# Side-Instability Travel Limit of a Comb Drive

A comb drive pulls its movable fingers along their length, while the fields on the two flanks of each finger pull it sideways in opposite directions. In the centred position the sideways pulls cancel. A small lateral displacement upsets this balance in favour of the nearer electrode, and the suspension must supply the restoring force. The travel at which it ceases to do so is derived here from the potential energy of the shuttle and its voltage source.

## Premises and conventions

The axial coordinate $y$ is the travel of the shuttle from its rest position, positive towards greater finger overlap. The lateral coordinate $x$ is its displacement from the centred position. The premises are as follows.

1. The shuttle and all fingers are rigid. The shuttle translates in $x$ and $y$ without rotating.
2. The suspension is linear, with constant and uncoupled stiffnesses $k_x>0$ and $k_y>0$. Its energy is $\tfrac12 k_x x^2+\tfrac12 k_y y^2$.
3. There are $n$ movable fingers. Each faces a fixed finger on both sides, across gaps that equal $d$ when $x=0$. The overlap length is $y_0>0$ at rest, and the structure has thickness $b$.
4. The field in each overlap region is that of a parallel-plate capacitor with permittivity $\varepsilon_0$. Fringing fields and the fields at the finger tips are neglected, and the tips remain clear of the opposite comb over the travel considered.
5. An ideal source holds the voltage $V$ between the combs. It is raised slowly from zero, so that the shuttle passes through static equilibria.

An equilibrium is called stable if it is a strict local minimum of the total potential energy.

## Capacitance and potential energy

A lateral displacement $x$ changes the two gaps of every movable finger to $d-x$ and $d+x$. The plate area on each side is $b(y_0+y)$. Adding the parallel capacitances gives

$$
C(x,y)=n\varepsilon_0 b\,(y_0+y)\left(\frac{1}{d-x}+\frac{1}{d+x}\right)
=\frac{2n\varepsilon_0 b\,d\,(y_0+y)}{d^2-x^2},\qquad |x|<d .
$$

The field stores the energy $\tfrac12 CV^2$. To bring the charge $Q=CV$ onto the combs, the source gives up the energy $QV=CV^2$. Apart from a constant, field and source together therefore contribute $\tfrac12CV^2-CV^2=-\tfrac12CV^2$, and the total potential energy is

$$
W(x,y)=\tfrac12 k_x x^2+\tfrac12 k_y y^2-\tfrac12 C(x,y)V^2 .
$$

It is convenient to define

$$
f=\frac{n\varepsilon_0 b V^2}{d},
$$

which has the dimension of a force. The energy then reads

$$
W(x,y)=\tfrac12 k_x x^2+\tfrac12 k_y y^2-\frac{f\,(y_0+y)}{1-x^2/d^2}.
$$

## The centred equilibrium

Equilibrium requires both first derivatives of $W$ to vanish:

$$
\frac{\partial W}{\partial x}=k_xx-\frac{2f(y_0+y)\,x}{d^2(1-x^2/d^2)^2}=0,
\qquad
\frac{\partial W}{\partial y}=k_yy-\frac{f}{1-x^2/d^2}=0 .
$$

The first equation is satisfied by $x=0$ at every voltage. The second then gives

$$
k_y y=f=\frac{n\varepsilon_0 bV^2}{d}. \tag{1}
$$

Thus $f$ is the axial electrostatic force in the centred position. The travel on this branch grows as $V^2$.

## Stability of the centred equilibrium

The second derivatives at $x=0$ are

$$
\frac{\partial^2W}{\partial y^2}=k_y,\qquad
\frac{\partial^2W}{\partial x\,\partial y}=0,\qquad
\frac{\partial^2W}{\partial x^2}=k_x-\frac{2f(y_0+y)}{d^2}.
$$

The mixed derivative vanishes because $W$ is even in $x$. The Hessian matrix is therefore diagonal, and axial and lateral stability can be examined separately. The axial entry is positive at every voltage. The lateral entry is the mechanical stiffness reduced by the electrostatic term

$$
k_{\mathrm e}=\frac{2f(y_0+y)}{d^2}.
$$

On the centred branch, equation (1) replaces $f$ by $k_yy$:

$$
k_{\mathrm e}=\frac{2k_y\,y\,(y_0+y)}{d^2}. \tag{2}
$$

The voltage, the number of fingers and the thickness have dropped out. Both factors $y$ and $y_0+y$ increase with travel, so $k_{\mathrm e}$ rises monotonically from zero. It reaches $k_x$ at one positive travel $y_{\mathrm{SI}}$. Below this travel the Hessian is positive definite and the equilibrium is stable. Above it the lateral curvature is negative and the equilibrium is unstable.

## The travel limit

Setting $k_{\mathrm e}=k_x$ in equation (2) gives the quadratic equation

$$
y_{\mathrm{SI}}^2+y_0y_{\mathrm{SI}}-L^2=0,\qquad
L^2=\frac{d^2k_x}{2k_y}. \tag{3}
$$

The product of its roots is $-L^2<0$, so one root is positive and the other negative. The voltage drives the shuttle towards positive $y$, which selects the positive root:

$$
\boxed{\,y_{\mathrm{SI}}=\sqrt{\frac{d^2k_x}{2k_y}+\frac{y_0^2}{4}}-\frac{y_0}{2}\,} \tag{4}
$$

The voltage at this point follows from equation (1):

$$
V_{\mathrm{SI}}=\sqrt{\frac{k_y\,d\,y_{\mathrm{SI}}}{n\varepsilon_0 b}} . \tag{5}
$$

## Why the instability ends in contact

Loss of stability at $x=0$ does not by itself prove pull-in, since a stable equilibrium might exist at some nonzero $x$. To settle this, let $s=x^2/d^2$, with $0\le s<1$. At fixed $s$, the energy $W$ is a quadratic function of $y$ with positive curvature $k_y$. Its minimum lies at

$$
y_*(s)=\frac{f}{k_y(1-s)} .
$$

Inserting this value gives the reduced energy

$$
U(s)=\tfrac12k_xd^2s-\frac{fy_0}{1-s}-\frac{f^2}{2k_y(1-s)^2}.
$$

Its first two derivatives are

$$
U'(s)=\tfrac12k_xd^2-\frac{fy_0}{(1-s)^2}-\frac{f^2}{k_y(1-s)^3},
$$

$$
U''(s)=-\frac{2fy_0}{(1-s)^3}-\frac{3f^2}{k_y(1-s)^4}<0\qquad (f>0).
$$

Hence $U'$ decreases strictly with $s$. Its value at the centre, with $Y=f/k_y$ denoting the centred travel, is

$$
U'(0)=k_y\left[L^2-Y(y_0+Y)\right].
$$

By equation (3), this is positive for $Y<y_{\mathrm{SI}}$, zero for $Y=y_{\mathrm{SI}}$ and negative for $Y>y_{\mathrm{SI}}$. Two cases follow.

**At or above the limit.** Here $U'(0)\le0$, so $U'(s)<0$ for every $s>0$. The energy falls all the way towards $s=1$, where the fingers touch. There is no off-centre equilibrium to arrest the motion. The centred equilibrium is not a minimum even at the limit itself, so $y_{\mathrm{SI}}$ is the upper bound of the stable travel and does not belong to the stable range.

This conclusion survives if an axial stop holds the shuttle at some $y=y_{\mathrm m}$ before contact. At fixed $y_{\mathrm m}$ the derivative of $W$ with respect to $s$ is $\tfrac12k_xd^2-f(y_0+y_{\mathrm m})/(1-s)^2$. It joins $U'$ continuously where the stop is reached, and it continues to decrease.

**Below the limit.** Here $U'(0)>0$, while $U'(s)\to-\infty$ as $s\to1$. The strictly decreasing function $U'$ therefore has one zero, at which $U$ has a maximum. This maximum is a barrier between the centred position and contact. With $\gamma=1/(1-s)$, the condition $U'=0$ becomes

$$
Y y_0\gamma^2+Y^2\gamma^3=L^2,\qquad
x_{\mathrm b}=d\sqrt{1-\frac1\gamma}. \tag{6}
$$

If the shuttle is displaced slowly sideways at constant voltage, with $y$ free to relax, it returns to the centre when released at $|x|<x_{\mathrm b}$. Released at rest beyond $x_{\mathrm b}$, it moves towards contact. As $Y\to y_{\mathrm{SI}}$, equation (6) gives $\gamma\to1$ and $x_{\mathrm b}\to0$: the barrier merges with the centred equilibrium.

## Consequences for design

Equation (3) can be read in reverse. A required travel $y$ is stable if

$$
\frac{k_x}{k_y}>\frac{2y(y_0+y)}{d^2}. \tag{7}
$$

Both terms $y_{\mathrm{SI}}^2$ and $y_0y_{\mathrm{SI}}$ in equation (3) are positive and add up to $L^2$. Dropping each in turn yields two bounds,

$$
y_{\mathrm{SI}}<d\sqrt{\frac{k_x}{2k_y}},\qquad
y_{\mathrm{SI}}<\frac{d^2k_x}{2k_yy_0}.
$$

The effect of the initial overlap follows by differentiating equation (3) at constant $L$:

$$
\frac{\partial y_{\mathrm{SI}}}{\partial y_0}=-\frac{y_{\mathrm{SI}}}{2y_{\mathrm{SI}}+y_0}.
$$

The magnitude of this derivative is below $\tfrac12$ for $y_0>0$. Shortening the initial overlap therefore extends the travel limit, but by less than half the length removed.

## Illustration: a comb-driven variable optical attenuator

Consider a model attenuator in which the comb drive pushes an opaque shutter across the light path between two single-mode fibres. The comb has $n=50$ movable fingers, $d=3$ µm, $y_0=10$ µm and $b=50$ µm. The axial clearance at the finger tips is 40 µm. The assumed stiffnesses are $k_y=1$ N/m and $k_x=200$ N/m.

**Mechanical limit.** Equation (3) gives $L^2=900$ µm². From equations (4) and (5),

$$
y_{\mathrm{SI}}=25.4\ \text{µm},\qquad V_{\mathrm{SI}}=58.7\ \text{V}.
$$

This travel is smaller than the tip clearance, so the side instability occurs before the tips meet the opposite comb.

How far can the shuttle be displaced slowly sideways at constant voltage and still return to the centre when released? The plot shows the barrier positions $\pm x_{\mathrm b}$ from equation (6) for each centred travel $Y=f/k_y$, with $d=3$ µm, $y_0=10$ µm and $k_x/k_y=200$ held fixed. The two barriers move inwards as $Y$ increases and merge at the centre when $Y$ reaches $y_{\mathrm{SI}}$.

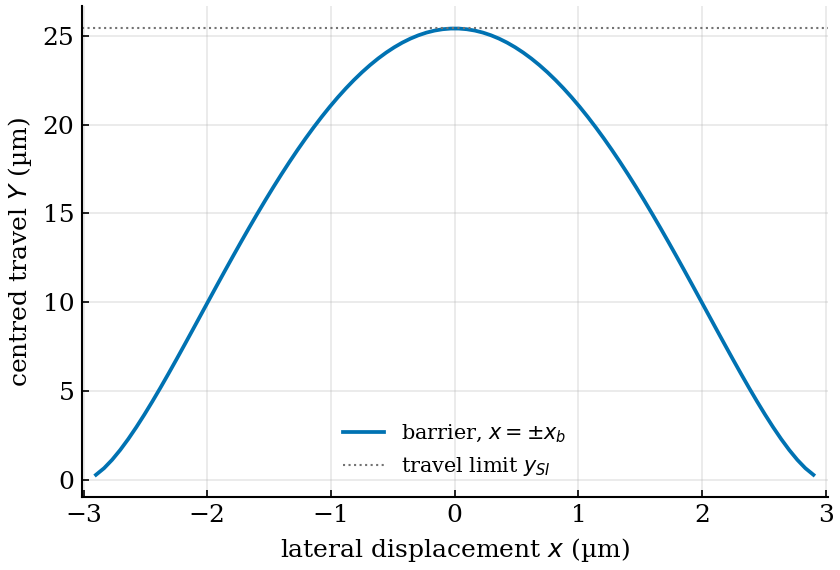

**Operating point.** Let the greatest working travel be 20 µm. Condition (7) demands a stiffness ratio above 133, and the model suspension provides 200. The working point is therefore stable. The remaining quantities there are:

| Quantity | Value |
|---|---|
| Voltage, from equation (1) | 52.1 V |
| Remaining lateral stiffness $k_x-k_{\mathrm e}$ | 66.7 N/m |
| Barrier position $x_{\mathrm b}$, from equation (6) | 1.12 µm |

**Optical range.** Let both fibres have the same Gaussian mode, aligned on a common axis, with a common waist at the shutter. The normalised mode amplitude there is

$$
\psi(u,v)=\sqrt{\frac{2}{\pi w^2}}\;e^{-(u^2+v^2)/w^2},
$$

with an assumed mode radius $w=10$ µm. The coordinate $u$ runs along the shutter travel. The shutter is taken as thin: it blocks the field at $u<q$ and leaves the field at $u>q$ unchanged. Its edge rests 12 µm before the axis, so $q=y-c$ with $c=12$ µm. The amplitude coupled into the receiving fibre is the overlap of the transmitted field with the mode. The integral over $v$ contributes its normalised value, which leaves

$$
\eta=\sqrt{\frac{2}{\pi}}\,\frac1w\int_q^\infty e^{-2u^2/w^2}\,du
=\tfrac12\operatorname{erfc}\!\left(\frac{\sqrt2\,q}{w}\right).
$$

The coupled power fraction is $\eta^2$, and the attenuation in decibels is $A=-20\log_{10}\eta$. It equals 0.0715 dB at rest and 25.2 dB at the working travel. As the travel approaches $y_{\mathrm{SI}}$, the attenuation approaches 48.8 dB, which is the upper bound that side instability sets for this model attenuator.